## How do rotational constants give an $r_0$ structure, and why does it depend on which constants I use?

I am treating HCO⁺ as a linear molecule, so it has two bond lengths but one rotational constant. I am told that adding DCO⁺ fixes both lengths. Is the solution unique, and what geometry does it describe? For a bent XY₂ molecule I have the opposite problem: three constants $A,B,C$ for one length and one angle, and each pair gives me a different answer. What is the smallest model that shows all this by hand?

---

**Answer**

Three point masses give the inversion formulas. Letting them occupy two geometries instead of one gives an effective structure that differs from the underlying one, and, for a bend, makes the three pairs disagree.

### Conventions and model

Atoms are point masses, and isotopic substitution leaves the reference geometry unchanged. Rotational constants are frequencies. Each ground-state constant defines an effective moment,

$$I^0=\frac{h}{8\pi^2B_0},$$

and likewise for $A_0$ and $C_0$, with $I_a\le I_b\le I_c$. The **$r_0$ structure** is defined as the rigid geometry whose moments equal the chosen effective moments.

To represent zero-point motion, the model takes each rotational constant to be the equal-weight mean over two geometries with the same principal axes. It contains no Coriolis coupling and no centrifugal distortion. If a moment takes the values $\bar I(1\pm p)$, averaging $1/I$ gives

$$I^0=\bar I\,(1-p^2).\tag{1}$$

### Linear molecule: two moments, two bonds

Put masses $m_1,m_2,m_3$ (H, C, O) at positions $z_i$ on a line, with total mass $M$. About the centre of mass, $I=\sum m_iz_i^2-(\sum m_iz_i)^2/M$. Collecting pairs,

$$I=\frac{m_1m_2r_{12}^2+m_2m_3r_{23}^2+m_1m_3r_{13}^2}{M},\qquad r_{13}=r_{12}+r_{23}.\tag{2}$$

Now introduce the distance from atom 1 to the centre of mass of the other two, $\rho=r_{12}+f\,r_{23}$ with $f=m_3/(m_2+m_3)$. The cross term disappears:

$$I=\mu\,r_{23}^2+\nu\rho^2,\qquad \mu=\frac{m_2m_3}{m_2+m_3},\qquad \nu=\frac{m_1(m_2+m_3)}{M}.\tag{3}$$

Replacing H by D (primed quantities) raises $\nu$ to $\nu'$ and leaves $\mu$ and $f$ alone. The two moments therefore give two *linear* equations for $\rho^2$ and $r_{23}^2$, with the solution

$$\rho^2=\frac{I'-I}{\nu'-\nu},\qquad r_{23}^2=\frac{\nu'I-\nu I'}{\mu(\nu'-\nu)},\qquad r_{12}=\rho-f\,r_{23}.\tag{4}$$

Positive bond lengths require the positive roots, so the solution is unique for the atom order H–C–O. It exists when $1<I'/I<\nu'/\nu$ and the resulting $\rho$ exceeds $f\,r_{23}$.

Compare this with Kraitchman's equation for a rigid linear molecule with any number of atoms. Adding mass $d$ to an atom at distance $z$ from the centre of mass gives

$$I'-I=\frac{Md}{M+d}\,z^2.$$

Here $z=(m_2+m_3)\rho/M$, which reproduces the first formula in (4). The substitution locates one atom, and $I$ then supplies the moment of the remaining fragment. When an end atom of a triatomic is substituted, that fragment is a single bond, so two isotopologues suffice.

### Letting the hydrogen move

Keep CO rigid and let the two geometries have $\rho\pm s$. By (3), $\bar I=I+\nu s^2$ and $\bar Ip=2\nu\rho s$, so (1) gives

$$I^0=I+\nu s^2-\frac{4\nu^2\rho^2s^2}{I+\nu s^2}.\tag{5}$$

Take $s^2$ to scale like the ground-state mean square displacement of a harmonic oscillator, $\hbar/(2\sqrt{k\nu})$, with the same force constant $k$ for both isotopes. Then $s'=s(\nu/\nu')^{1/4}$.

I use neutral-atom masses: 1.007825 (H), 2.014102 (D), 12 (C) and 15.994915 (O) amu. The assumed model parameters are $r_{12}$ = 1.09 Å, $r_{23}$ = 1.11 Å and $s$ = 0.07 Å, so $s'$ = 0.0594 Å. The results belong to this model.

| Model ion | Rigid $I$ (amu Å²) | $I^0$ (amu Å²) | $B_0$ (GHz) |
|---|---|---|---|
| HCO⁺ | 11.33955 | 11.33945 | 44.5682 |
| DCO⁺ | 14.03331 | 14.02940 | 36.0229 |

Putting the rigid moments into (4) returns the assumed lengths. Putting in the effective moments gives

- $r_0(\mathrm{CH})$ = 1.08863 Å,
- $r_0(\mathrm{CO})$ = 1.11026 Å.

The CH bond comes out shorter than its mean length. The CO bond comes out longer, although it never moved. To see why, write $\varepsilon=I^0-I$ and use the linearity of (4):

$$r_0(\mathrm{CO})^2-r_{23}^2=\frac{\nu'\varepsilon-\nu\varepsilon'}{\mu(\nu'-\nu)}.$$

Unless $\varepsilon'/\nu'=\varepsilon/\nu$, part of the hydrogen's motion is assigned to the CO bond. Two equations in two unknowns leave no residual to reveal this.

### Bent XY₂: three moments, two parameters

Let the bond length be $r$ and the angle $\theta$, with $M=m_X+2m_Y$ and $\kappa=m_X/M$. Each Y lies $r\sin(\theta/2)$ from the $C_2$ axis. Along that axis, X and the YY midpoint are $r\cos(\theta/2)$ apart and have reduced mass $2m_Xm_Y/M$. The moments about the $C_2$ axis and the other in-plane axis are therefore

$$I_b=2m_Yr^2\sin^2\frac\theta2,\qquad I_a=\frac{2m_Xm_Y}{M}\,r^2\cos^2\frac\theta2.\tag{6}$$

These labels assume $\tan^2(\theta/2)>\kappa$; in the opposite case $a$ and $b$ exchange. Inverting,

$$r^2=\frac{I_b+I_a/\kappa}{2m_Y},\qquad \tan^2\frac\theta2=\frac{\kappa I_b}{I_a}.\tag{7}$$

A rigid planar body obeys the perpendicular-axis theorem, $I_c=I_a+I_b$. The **inertial defect** measures how far the effective moments depart from it:

$$\Delta=I_c^0-I_a^0-I_b^0.$$

The pair $(A,B)$ puts $I_a^0$ and $I_b^0$ into (7). The pair $(A,C)$ replaces $I_b^0$ by $I_c^0-I_a^0=I_b^0+\Delta$. The pair $(B,C)$ replaces $I_a^0$ by $I_a^0+\Delta$. Hence

$$r_{AC}^2=r_{AB}^2+\frac{\Delta}{2m_Y},\qquad r_{BC}^2=r_{AB}^2+\frac{\Delta}{2\kappa m_Y},\tag{8}$$

$$\tan^2\frac{\theta_{AC}}2=\Big(1+\frac{\Delta}{I_b^0}\Big)\tan^2\frac{\theta_{AB}}2,\qquad \tan^2\frac{\theta_{BC}}2=\frac{\tan^2(\theta_{AB}/2)}{1+\Delta/I_a^0}.\tag{9}$$

The three structures coincide if and only if $\Delta=0$. Since $\kappa<1$, a positive defect gives $r_{AB}<r_{AC}<r_{BC}$ and $\theta_{BC}<\theta_{AB}<\theta_{AC}$.

### A defect from two planar geometries

Each of the two geometries obeys the perpendicular-axis theorem, so $\bar I_c=\bar I_a+\bar I_b$ and $\bar I_cp_c=\bar I_ap_a+\bar I_bp_b$. Applying (1) to each axis,

$$\Delta=\bar I_ap_a^2+\bar I_bp_b^2-\bar I_cp_c^2=\frac{\bar I_a\bar I_b}{\bar I_a+\bar I_b}\,(p_a-p_b)^2.\tag{10}$$

The moments add, but the reciprocals of their averaged reciprocals do not, unless $p_a=p_b$.

For a bend, take the angles $\theta\pm\delta$ at fixed $r$, and abbreviate $u=\cos\theta\cos\delta$, $v=\sin\theta\sin\delta$. Equation (6) gives

$$\bar I_b=m_Yr^2(1-u),\quad p_b=\frac{v}{1-u},\qquad \bar I_a=\kappa m_Yr^2(1+u),\quad p_a=-\frac{v}{1+u},$$

and so

$$\Delta=\frac{4\kappa m_Yr^2v^2}{(1-u^2)\,[\,1-u+\kappa(1+u)\,]}.$$

Take the masses of SiF₂, $m_X$ = 27.976927 amu and $m_Y$ = 18.998403 amu, with assumed $r$ = 1.6 Å, $\theta$ = 100° and $\delta$ = 3°. The model's effective moments $I_a^0$, $I_b^0$, $I_c^0$ are 16.9818, 56.9598 and 74.0899 amu Å², and $\Delta$ = 0.1483 amu Å².

| Pair | $r_0$ (Å) | $\theta_0$ (degrees) |
|---|---|---|
| $(A,B)$ | 1.5978 | 100.042 |
| $(A,C)$ | 1.5990 | 100.115 |
| $(B,C)$ | 1.6007 | 99.796 |

The rows follow the ordering derived above, and none returns the assumed geometry.

The three $r_0$ lengths meet at the assumed $r$ when $\delta=0$ and fan out roughly as $\delta^2$, as the defect in (8) grows. They are plotted against the bending amplitude for the SiF₂ masses, with $r$ = 1.6 Å and $\theta$ = 100° held fixed. The pair $(B,C)$ gives too long a bond and the other two pairs too short a bond, although the bonds never stretch.

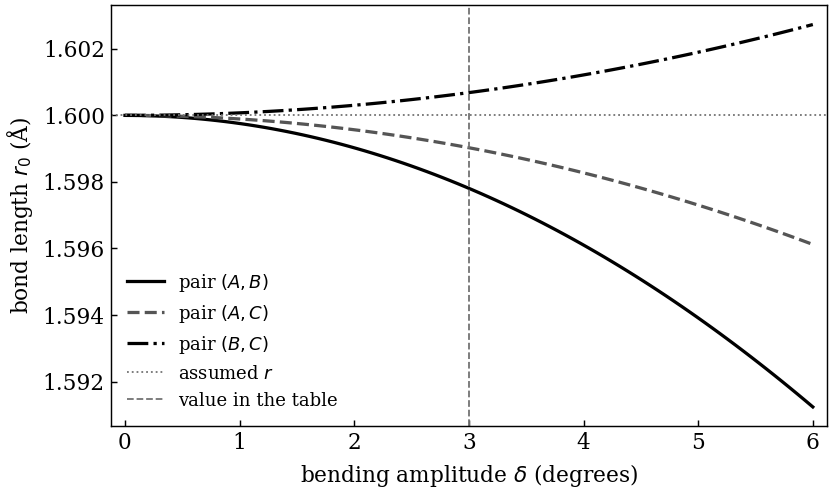

### What carries over

Equations (8) and (9) use the rigid formulas and the definition of $\Delta$, so they hold whatever produces the defect, provided the moments put into (7) are positive. The value of $\Delta$ and its sign in (10) are results of the two-geometry model.

Agreement between the pairs does not prove that the reference geometry has been found. For a symmetric stretch $r\pm s$ at fixed angle, $p_a=p_b=2rs/(r^2+s^2)$, so $\Delta=0$. All three pairs then give the same length, $r_0=(r^2-s^2)/\sqrt{r^2+s^2}$, which is smaller than $r$ for $0<s<r$.